WHEN DOES A SOFT DISC PREFER A VORTEX? A GUIDED CHAIN OF PROBLEMS

A flat magnetic disc can carry one magnetization direction throughout, or its magnetization can circulate around the centre. The first choice costs magnetostatic energy at the rim. The second costs exchange energy. This guide prices both and finds the radius at which the prices agree. At each "Predict" line, stop and commit to an answer before reading the solution.

Conventions. The disc has radius R and thickness t, and its axis is z. The magnetization is M = Ms m, where m is a unit vector that does not vary along z. The exchange energy density is A(∇m)², the sum of the squared gradients of the three components of m, times A. SI units are used, and the exchange length lex is defined by A = ½ μ0 Ms² lex². There is no crystal anisotropy and no applied field. "Single-domain" means uniform in-plane m, and the boundary is the radius of equal energy of the two states.

PROBLEM 1. Pricing the rim

The disc is uniformly magnetized along x. Reduce its magnetostatic energy to a single integral over an angle.

Predict: which surfaces carry magnetic charge, and where on them is the charge density largest?

Solution.
The volume charge −∇·M vanishes because M is uniform. The flat faces have normals along ±z, perpendicular to M, so they carry no charge. What remains is the rim, with surface charge density σm = Ms cos φ, where φ is measured from x. Its magnitude is largest at the two ends of the diameter along x.

The energy of a surface charge distribution is

E = (μ0/8π) ∬ σm σm′ / |r − r′| dS dS′.

Take two rim points at angles φ and φ + ψ. Their horizontal separation is the chord s = 2R |sin(ψ/2)|. Averaging over the position of the pair needs

∫ cos φ cos(φ + ψ) dφ = π cos ψ, over 0 to 2π.

The two heights enter through

G = ∬ dz dz′ / √(s² + (z − z′)²), both from 0 to t.

Let u = |z − z′|. The pairs with a given u have total weight 2(t − u), so

G = 2 ∫ (t − u)/√(s² + u²) du, over 0 to t
  = 2 [ t asinh(t/s) − √(s² + t²) + s ].

The integrand is even in ψ, so the range −π to π becomes twice the range 0 to π. With dS = R dφ dz,

E = (μ0 Ms² R²/4) ∫ cos ψ G dψ, over 0 to π.

Define the in-plane demagnetizing factor N through

E = ½ μ0 Ms² (πR²t) N.

Write τ = t/R and σ = 2 sin(ψ/2), so that s = Rσ. Then

N(τ) = (1/π) ∫ cos ψ g dψ, over 0 to π,
g = asinh(τ/σ) − [√(σ² + τ²) − σ]/τ.

No assumption about the thickness has been made so far.

PROBLEM 2. Making the disc thin

Find N to leading order, logarithm and constant together, as τ → 0.

Predict: distant rim elements act like point charges. If you used that picture for every pair, what would go wrong at small ψ?

Solution.
For σ much larger than τ, expanding in τ/σ gives g ≈ τ/(2σ). Near ψ = 0 this behaves as τ/(2ψ), and its integral diverges logarithmically. The finite height of the rim removes the divergence, so near and far pairs need separate treatment. Split the range at ψ = δ, with τ ≪ δ ≪ 1.

Near part. Here cos ψ ≈ 1 and σ ≈ ψ. Put ψ = τx and X = δ/τ. The contribution to ∫ cos ψ g dψ is

τ ∫ [ asinh(1/x) − √(1 + x²) + x ] dx, over 0 to X.

A primitive of the bracket is

P(x) = x asinh(1/x) + ½ asinh x − ½ x√(1 + x²) + ½ x².

It vanishes at x = 0. For large X the four terms approach 1, ½ ln(2X), −½X² − ¼ and ½X². The squares cancel, leaving

near part = τ [ ½ ln(2δ/τ) + 3/4 ].

Far part. With g ≈ τ/(2σ) = τ/[4 sin(ψ/2)] and cos ψ = 1 − 2 sin²(ψ/2),

far part = (τ/4) ∫ [ 1/sin(ψ/2) − 2 sin(ψ/2) ] dψ, over δ to π
         = τ [ −½ ln tan(δ/4) − cos(δ/2) ]
         → τ [ ½ ln(4/δ) − 1 ].

Predict: the splitting angle δ was our invention. What must happen when the two parts are added?

It must drop out, and it does:

sum = τ [ ½ ln(8/τ) − 1/4 ] = (τ/2) [ ln(8/τ) − ½ ].

The neglected terms, relative to τ, are of order δ² and (τ/δ)². Choosing δ = √τ makes both of order τ, so they vanish in the limit. Dividing by π,

N ≈ (t/2πR) [ ln(8R/t) − ½ ].

The energy of the uniform state is therefore

Euni = (μ0 Ms² R t²/4) [ ln(8R/t) − ½ ].

At fixed t, the volume grows as R² while N falls as 1/R times a logarithm. The product grows as R times a logarithm.

PROBLEM 3. Pricing the circulation

Let m point along the azimuthal unit vector φ̂ for all r between a core radius rc and R. Find the magnetic charge and the exchange energy of this region.

Predict: if R is doubled, does the exchange energy double, quadruple, or gain a fixed amount?

Solution.
The field φ̂ has zero divergence, so there is no volume charge. At the rim the normal is radial and m is tangential, so there is no rim charge. The faces carry none because m lies in the plane. This region has no magnetic charge at all.

In Cartesian components m = (−y/r, x/r, 0). Moving radially leaves m unchanged. Moving along the circle by an arc r dφ turns it by dφ. Hence (∇m)² = 1/r², and

Eout = A t ∫ (1/r²) 2πr dr, over rc to R
     = 2πA t ln(R/rc).

Doubling R at fixed rc adds the fixed amount 2πA t ln 2.

Now compare with Problem 2. The uniform state's price rises as R times a logarithm, and the vortex's price rises as a logarithm. The vortex must win for large enough R. Where it starts to win depends on the constant that accompanies the logarithm, and that constant sits in the core.

PROBLEM 4. Opening the core

The exchange density 1/r² cannot continue to r = 0, since its integral diverges there. Let m tilt out of the plane for r < rc:

m = sin θ φ̂ + cos θ ẑ, with θ(r) = 2 arctan(r/rc).

At r = 0 this gives m = ẑ. At r = rc it gives θ = π/2, which joins the outer region continuously. Find the exchange energy of the core, bound its magnetostatic energy, and choose rc.

Predict: does the core's exchange energy grow or shrink when rc is enlarged?

Solution.

Step 1: exchange. For this form of m, (∇m)² = (dθ/dr)² + sin²θ/r². From the profile,

dθ/dr = 2rc/(rc² + r²), and sin θ = 2r rc/(rc² + r²).

The two terms are equal, and (∇m)² = 8rc²/(rc² + r²)². With x = r/rc,

Ecore,ex = 2πA t ∫ 8x/(1 + x²)² dx, over 0 to 1
         = 4πA t.

The core radius has cancelled: enlarging the core neither raises nor lowers its own exchange energy. It does lower the outer energy, because ln(R/rc) shrinks. Something else must stop the core from spreading.

Step 2: magnetic charge. The azimuthal part sin θ φ̂ is free of charge, as before. The part Mz = Ms cos θ does not vary with z, so it has no volume charge, but it puts charges ±Mz on the two faces. They produce a field H whose energy is

Emag = (μ0/2) ∫ H² dV = −(μ0/2) ∫ M·H dV,

with the first integral over all space and the second over the disc. The charge-free azimuthal part contributes nothing to the second integral, since H is a gradient. So ∫ H² dV = −∫ Mz Hz dV. The Cauchy–Schwarz inequality then gives

∫ H² dV ≤ (∫ Mz² dV)^(1/2) (∫ H² dV)^(1/2),

and therefore

0 ≤ Emag ≤ (μ0/2) ∫ Mz² dV.

This holds for any thickness. With cos θ = (1 − x²)/(1 + x²), the upper bound becomes

(μ0/2) ∫ Mz² dV = 2πA t κ rc²/lex²,
κ = ∫ x [(1 − x²)/(1 + x²)]² dx, over 0 to 1.

The substitution v = 1 + x² turns the integral into ½ ∫ (2/v − 1)² dv from 1 to 2, so

κ = (3 − 4 ln 2)/2 = 0.114.

Step 3: the best core radius. Adding everything gives an upper bound on the energy of this vortex:

Evor = 2πA t [ ln(R/rc) + 2 + κ rc²/lex² ].

Predict: at the minimum over rc, how large is the magnetostatic term in the bracket?

Setting the derivative with respect to rc to zero gives −1/rc + 2κ rc/lex² = 0, or

rc = lex/√(2κ) = 2.10 lex.

The second derivative, 1/rc² + 2κ/lex², is positive, so this is a minimum. The magnetostatic term is ½, whatever the material constants. The result is

Evor = 2πA t [ ln(R/rc) + c ], with c = 5/2,

provided R > rc. The constant c contains 2 from exchange in the core and ½ from the bound on its face charges.

PROBLEM 5. Drawing the boundary

Equate the two energies. Show under what condition there is a single crossing for R > rc.

Predict: one factor of t will cancel. Will the final condition constrain R alone, R/t, or R t?

Solution.
Setting Euni = Evor,

(μ0 Ms² R t²/4) [ ln(8R/t) − ½ ] = 2πA t [ ln(R/rc) + c ].

Divide by μ0 Ms² t/4. The prefactor on the right becomes 8πA/(μ0 Ms²) = 4π lex², and

R t [ ln(8R/t) − ½ ] = 4π lex² [ ln(R/rc) + c ].

This is the boundary. Solved for the product R t it reads

R t = 4π lex² Λ, with Λ = [ ln(R/rc) + c ] / [ ln(8R/t) − ½ ].

The product R t scales as lex², up to the ratio Λ of two logarithmic brackets.

To count the crossings, let D(R) be the left side of the boundary equation minus the right side. Negative D means that the uniform state is lower. Differentiating twice at fixed t and rc,

D″(R) = t/R + 4π lex²/R² > 0.

So D is convex, and it grows without bound as R → ∞. If D(rc) < 0, a convex function of this kind crosses zero once for R > rc, and it does so while rising. Below the crossing the uniform state is lower. Above it the vortex is lower.

Predict: suppose a better core calculation lowers c. Which way does the boundary move?

Lowering c raises D at every R. Since D rises through its zero, the zero moves to a smaller radius. A cheaper core lets the vortex win earlier.

PROBLEM 6. A permalloy-type disc 10 nm thick

Apply the boundary to a model disc of the permalloy kind with t = 10 nm. The assumed parameters are Ms = 8 × 10⁵ A/m and A = 1.3 × 10⁻¹¹ J/m. Find the critical radius, test the approximations made on the way, and find the response to a doubled exchange constant. The numbers belong to this model disc.

Predict: before any root-finding, set Λ = 1. What does R = 4π lex²/t give?

Solution.

Step 1: the lengths. The assumed parameters give

lex = 5.69 nm and rc = 11.9 nm.

The crude estimate with Λ = 1 is R = 40.6 nm.

Step 2: the root. At R = rc the left side of the boundary equation is 209 nm² and the right side is 1020 nm². Thus D(rc) < 0, and Problem 5 guarantees one crossing beyond rc. Solving numerically,

Rc = 50.1 nm, a diameter of 100 nm.

At this radius Λ = 1.23, which accounts for the difference from the crude estimate. Each state has an energy of 20.1 eV there.

Step 3: one disc on each side. Evaluate the two energy formulas at two chosen radii.

R = 40 nm: Euni = 14.9 eV, Evor = 18.9 eV. The uniform state is lower.
R = 60 nm: Euni = 25.4 eV, Evor = 21.0 eV. The vortex is lower.

Step 4: testing the thin-disc formula. At Rc the ratio t/R is 0.200. The full integral for N from Problem 1 gives 0.1015, and the two-term formula from Problem 2 gives 0.1014. The full value is larger by 0.15 percent. At R = Rc the full energy of the uniform state thus lies slightly above the vortex energy bound.

Step 5: testing the core bound.

Predict: the face charges were priced at their upper bound. Is Rc then too large or too small for this core?

The true face-charge energy of the core lies between zero and the bound. For the same rc, the true constant therefore lies between 2 and 5/2. It does not depend on R, because the face charges sit inside rc. Repeating the root with c = 2 gives 43.9 nm. By the last result of Problem 5, the crossing for this core lies between

43.9 nm and 50.1 nm,

with the uniform state priced by the two-term formula. The value from c = 5/2 is the upper end of the interval, so Rc errs on the large side.

Thickness t is varied along the horizontal axis, with Ms = 8 × 10⁵ A/m and A = 1.3 × 10⁻¹¹ J/m held fixed, and the curves show the radius of equal energy for c = 5/2 and c = 2. Above the upper curve the vortex is lower, below the lower curve the uniform state is lower, and between them the core bound leaves the choice open. Both curves fall as t grows, so a thicker disc turns to the vortex at a smaller radius.

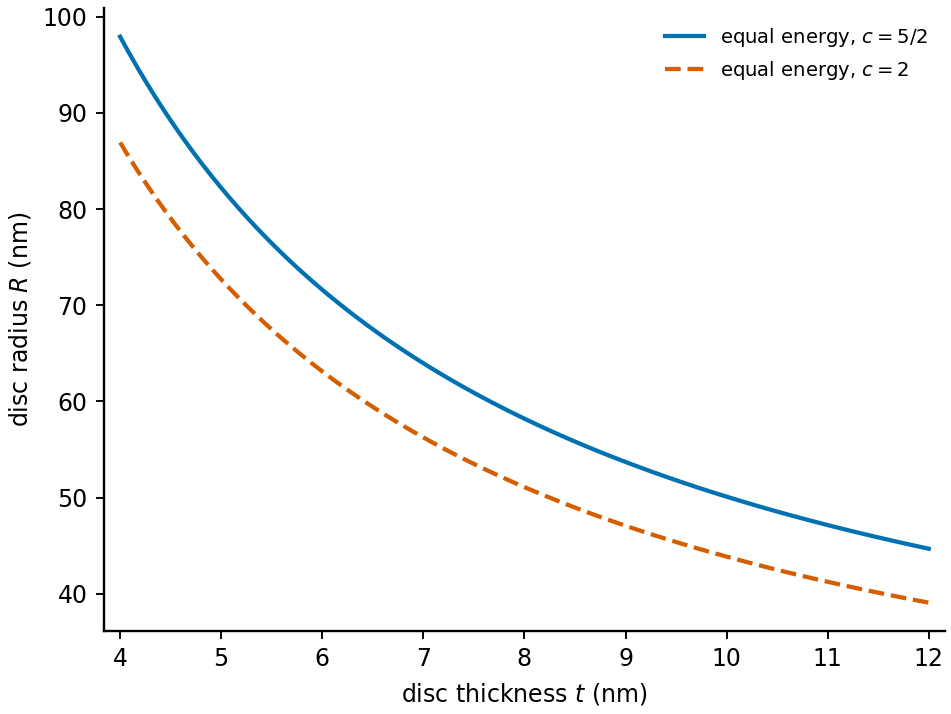

Step 6: doubling the exchange constant.

Predict: with A doubled and Ms and t unchanged, lex² doubles. Does the critical radius double too?

Use c = 5/2 again. The core radius grows by √2. Insert R = 2Rc into the new boundary equation and use the old equation to remove the old brackets. The left side minus the right side is then

2 ln 2 (Rc t − 2π lex²),

where lex is the old exchange length. Here Rc t = 501 nm² and 2π lex² = 203 nm², so the difference is positive. At R = 2Rc the vortex has already won, and the new crossing must lie below 2Rc. The numerical root is 89.8 nm, a factor of 1.79 above the old one. The departure from doubling is the work of the logarithms.

Result. For the assumed Ms and A, the model disc of thickness 10 nm has its single-domain to vortex boundary at R = 50.1 nm when c = 5/2. It follows from

R t [ ln(8R/t) − ½ ] = 4π lex² [ ln(R/rc) + c ],

under these premises: a thin disc, magnetization uniform through the thickness, no anisotropy or applied field, a core of the form θ = 2 arctan(r/rc), and a comparison of energies between the uniform state and the centred vortex.